Gel layer on a dissolving resist: how far do the fringes shrink, and which surface does the thickness reading see?

QUESTION

I follow a model methacrylic-acid resist film in dilute base through its reflectance at 405 nm, at normal incidence. In my model the developer ends at x = 0 and x points down into the film. Below that plane the polymer fraction is

φ(x) = 1 − exp(−x/d),

so a gel passes into full resist over a length d. The refractive indices of developer and resist are close to each other.

By what factor does the gel reduce the reflection from the top of the film, and with it the fringes? If I read the fringes as if the film had a sharp top surface, at what depth does that surface lie? I would like two derivations that do not lean on each other, and the assumptions behind each.

ANSWER

Let n be the index of the full resist, w the vacuum wavelength and k = 2πn/w. For weak index contrast:

• the top reflection amplitude, and with it the fringe amplitude, is multiplied by g = 1/√(1 + 4k²d²);
• the apparent sharp surface lies at depth s = arctan(2kd)/(2k) below x = 0.

Set-up and conventions

Fields carry the time factor exp(−iωt), so exp(+ikx) travels down into the film. The media are nonmagnetic, lossless and uniform sideways, and the profile stands still while light crosses it. The developer has index n₁. The permittivity is taken as linear in the polymer fraction:

ε(x) = n₁² + (n² − n₁²) φ(x).

With the contrast η = 1 − n₁²/n² this reads

ε(x) = n² (1 − η exp(−x/d)) for x > 0,
ε(x) = n² (1 − η) for x < 0.

"Weak contrast" means that the leading order in η is kept at fixed kd.

Let r be the ratio of the upward to the downward field amplitude in the developer at x = 0. A sharp surface at x = 0 would give the Fresnel value

r₀ = (n₁ − n)/(n₁ + n) = −η/4 + O(η²),

because n₁/n = √(1 − η) = 1 − η/2 + O(η²). If that sharp surface is moved down to depth s, light covers s twice more, and r becomes r₀ exp(2iks) to leading order.

Both derivations lead to

r = −(η/4) / (1 − 2ikd).   (A)

The number 1 − 2ikd has modulus √(1 + 4k²d²) and phase −arctan(2kd). Hence

r = −(η/4) g exp(iψ), with ψ = arctan(2kd).

The modulus gives the factor g. Equating the phase with that of the displaced sharp surface gives 2ks = ψ, up to multiples of 2π. The branch that starts from s = 0 at d = 0 is s = arctan(2kd)/(2k).

Derivation 1: add the echoes of thin slices

Cut the gel into thin slices. At a border where the permittivity rises from ε to ε + δε, the Fresnel coefficient is

(√ε − √(ε + δε)) / (√ε + √(ε + δε)) = −δε/(4ε) + O(δε²).

Between x and x + δx the permittivity rises by δε = n² η exp(−x/d) δx/d. To first order in η, the denominator ε may be replaced by n², so the slice reflects

δr = −(η/4) exp(−x/d) δx/d.

There is no jump at x = 0, since φ(0) = 0. The whole reflection therefore comes from the gradual rise.

An echo from depth x reaches x = 0 with the phase factor exp(2ikx). Three corrections to this picture have to be ordered in η.

1. Phase. The local wavenumber is k√(1 − η exp(−x/d)). To first order, the round trip to x lacks the phase ηkd (1 − exp(−x/d)), which is less than ηkd. It multiplies δr, which already carries η, so it enters at order η².

2. Transmission. Crossing one border down and back multiplies the amplitude by 1 − (δr)². Each such loss is of second order in η, and it multiplies an echo of first order.

3. Repeated reflection. Light that comes back up after more than one reflection has been reflected at least three times, which costs at least three factors of η.

At first order the single echoes remain:

r = −(η/4) ∫ exp(−x/d) exp(2ikx) dx/d, from x = 0 to ∞.

Put u = x/d and split the integral into its real and imaginary parts:

C = ∫ exp(−u) cos(2kd u) du,
S = ∫ exp(−u) sin(2kd u) du, both from 0 to ∞.

Integrating each by parts once gives

C = 1 − 2kd S,
S = 2kd C.

The solution of this pair is

C = 1/(1 + 4k²d²),
S = 2kd/(1 + 4k²d²).

Therefore C + iS = (1 + 2ikd)/(1 + 4k²d²) = 1/(1 − 2ikd), which is (A).

The sum also shows where the two effects come from. Echoes from different depths arrive with different phases, so their resultant is shorter than the sum of their lengths: √(C² + S²) = g. The resultant points at the angle whose tangent is S/C = 2kd, and this angle is the phase of the apparent surface.

Derivation 2: solve the wave equation, then expand

This route starts from the field itself, without slices or echoes. For x > 0 the wave equation is

E″ + k² (1 − η exp(−x/d)) E = 0.

Seek a solution that deep in the film is a purely downward wave:

F(x) = exp(ikx) [1 + a₁ exp(−x/d) + a₂ exp(−2x/d) + …].

Insert it and collect the terms in exp(ikx − mx/d). With a₀ = 1 they require

[(ik − m/d)² + k²] aₘ = k² η aₘ₋₁.

The bracket equals m(m − 2ikd)/d², so

aₘ = η k²d² aₘ₋₁ / [m(m − 2ikd)].

No denominator vanishes for m ≥ 1, and the ratio aₘ/aₘ₋₁ tends to zero as m grows. The series and its first two derivatives therefore converge absolutely and uniformly for x ≥ 0, and F solves the equation for any η between 0 and 1. As x → ∞ all terms but the first die out, so no upward wave arrives from below.

In the developer the wavenumber is q = k√(1 − η). Write the field there as

U exp(iqx) + V exp(−iqx), with r = V/U.

The field and its slope are continuous at x = 0:

F(0) = U + V,
F′(0) = iq(U − V).

With L = F′(0)/F(0) these give

r = (iq − L)/(iq + L).   (B)

No expansion in η has been made up to this point. Now expand. The first coefficient is

a₁ = η k²d²/(1 − 2ikd),

and a₂ is of order η². Hence

L = [ik + a₁(ik − 1/d)] / (1 + a₁) + O(η²)
  = ik − a₁/d + O(η²)
  = ik − η k²d/(1 − 2ikd) + O(η²).

Also iq = ik − ikη/2 + O(η²). The numerator of (B) becomes

iq − L = −ikη/2 + η k²d/(1 − 2ikd)
       = −(ikη/2) [1 + 2ikd/(1 − 2ikd)]
       = −(ikη/2) / (1 − 2ikd),

up to terms of order η². The denominator is 2ik + O(η). Their quotient is −(η/4)/(1 − 2ikd), which is (A) again.

This route also supplies its own reference: letting kd → 0 in the result gives −η/4, the sharp surface.

From the top reflection to fringes and thickness

Let a substrate lie at x = H, with H so much larger than d that exp(−H/d) can be dropped. Seen from inside the resist it reflects with amplitude r₂ = √R₂ exp(iβ), with 0 < R₂ < 1.

Let F again be the field that is exp(ikx) deep in the film, with downward part U and upward part V in the developer at x = 0. Since the permittivity is real, conj(F) is also a solution. Its downward part is conj(V) and its upward part is conj(U). The field in the film is

E = F + B conj(F), with B = r₂ exp(2ikH),

because this gives the upward-to-downward ratio r₂ at x = H. The reflectance is then

R = |V + B conj(U)|² / |U + B conj(V)|².

Divide the numerator and the denominator by |U|² and set B′ = B conj(U)/U, which has modulus √R₂:

R = |r + B′|² / |1 + conj(r) B′|².   (C)

As η → 0 the field F tends to exp(ikx), so U → 1 and B′ → B. To first order in η,

R = R₂ + 2(1 − R₂) Re[conj(r) B].

With (A) inserted,

R = R₂ − (η/2)(1 − R₂)√R₂ g cos(2k(H − s) + β).

A sharp film of thickness h has the same expression with g = 1 and H − s replaced by h. So the fringe amplitude falls by the factor g, and the thickness read from the phase is h = H − s, for any substrate reflectance between 0 and 1.

The size and sign of the thickness error depend on what the reading is compared with:

• Against the outer edge of the gel, the reading is too small by s.
• Against the polymer content, it is too large by d − s. The content expressed as a layer of full resist is ∫φ dx = H − d, and arctan y < y for y > 0 makes d − s positive.

Two limits follow from s = arctan(2kd)/(2k). For small kd, s = d − (4/3)k²d³ + …, so the reading approaches the polymer content. For large kd, s tends to π/(4k) = w/(8n), while d − s grows without bound.

If the gel length changes during development, differentiating h gives

dh/dt = dH/dt − [1/(1 + 4k²d²)] dd/dt.

With constant d, the fringe rate gives the speed of the outer edge without error. With growing d, the film seems to thin faster than its outer edge moves.

The damping also supplies the correction. Since cos ψ = g,

s = arccos(g)/(2k) and d = √(1/g² − 1)/(2k).

Numbers for a model gel

Take assumed indices n = 1.5 for the resist and n₁ = 1.35 for the developer. The contrast is then η = 0.190. For three assumed gel lengths at 405 nm, the leading-order formulas give:

d = 5 nm: g = 0.974, s = 4.91 nm, d − s = 0.0874 nm
d = 20 nm: g = 0.732, s = 16.1 nm, d − s = 3.89 nm
d = 60 nm: g = 0.337, s = 26.4 nm, d − s = 33.6 nm

The upper limit of s is w/(8n) = 33.8 nm.

The apparent surface keeps close to the line of depth d only for short gels, then bends away from it towards the upper limit. The curves show the leading-order depth s, and the depth d at which a layer of full resist with the same polymer content would begin, against the gel length for w = 405 nm and n = 1.5. The vertical gap between them is d − s, the amount by which the thickness reading exceeds the polymer content.

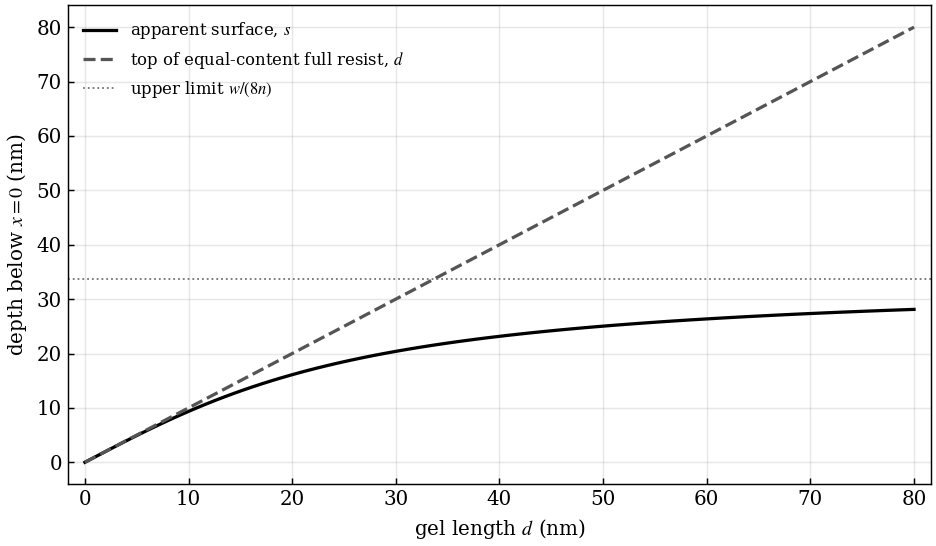

Derivation 2 also gives values at this finite contrast. Equation (C) depends on |r|, on R₂ and on the phase of conj(r)B′, which is 2kH + β − arg(UV). Comparing it with a sharp film, for which r₀ is negative, gives the depth arg(−UV)/(2k) for the apparent surface. The amplitude factor is |r/r₀|. For d = 20 nm, with the series summed through m = 3, the factor is 0.758 and the depth is 16.4 nm. The differences from the middle line of the list come from higher powers of η.

What each route assumes

Both routes assume normal incidence, nonmagnetic and lossless media, sideways uniformity, a profile that stands still during the passage of light, and a permittivity linear in φ. An index linear in φ would give the same leading-order result, since the two profiles then differ at order η². Reading the result as fringe damping and thickness adds the premise H ≫ d and a substrate with 0 < R₂ < 1.

Derivation 1 assumes weak contrast from its first step: each slice reflects independently, the phase is that of a uniform medium, and repeated reflections are dropped. The exponential shape enters through the slice reflections and the estimate of the phase correction.

Derivation 2 assumes the exponential shape from the start, because that shape links each coefficient aₘ to the one before it. It assumes that no wave comes up from below when r is calculated, and that the field and its slope are continuous at x = 0. Weak contrast enters after equation (B), where the solution is expanded to first order in η.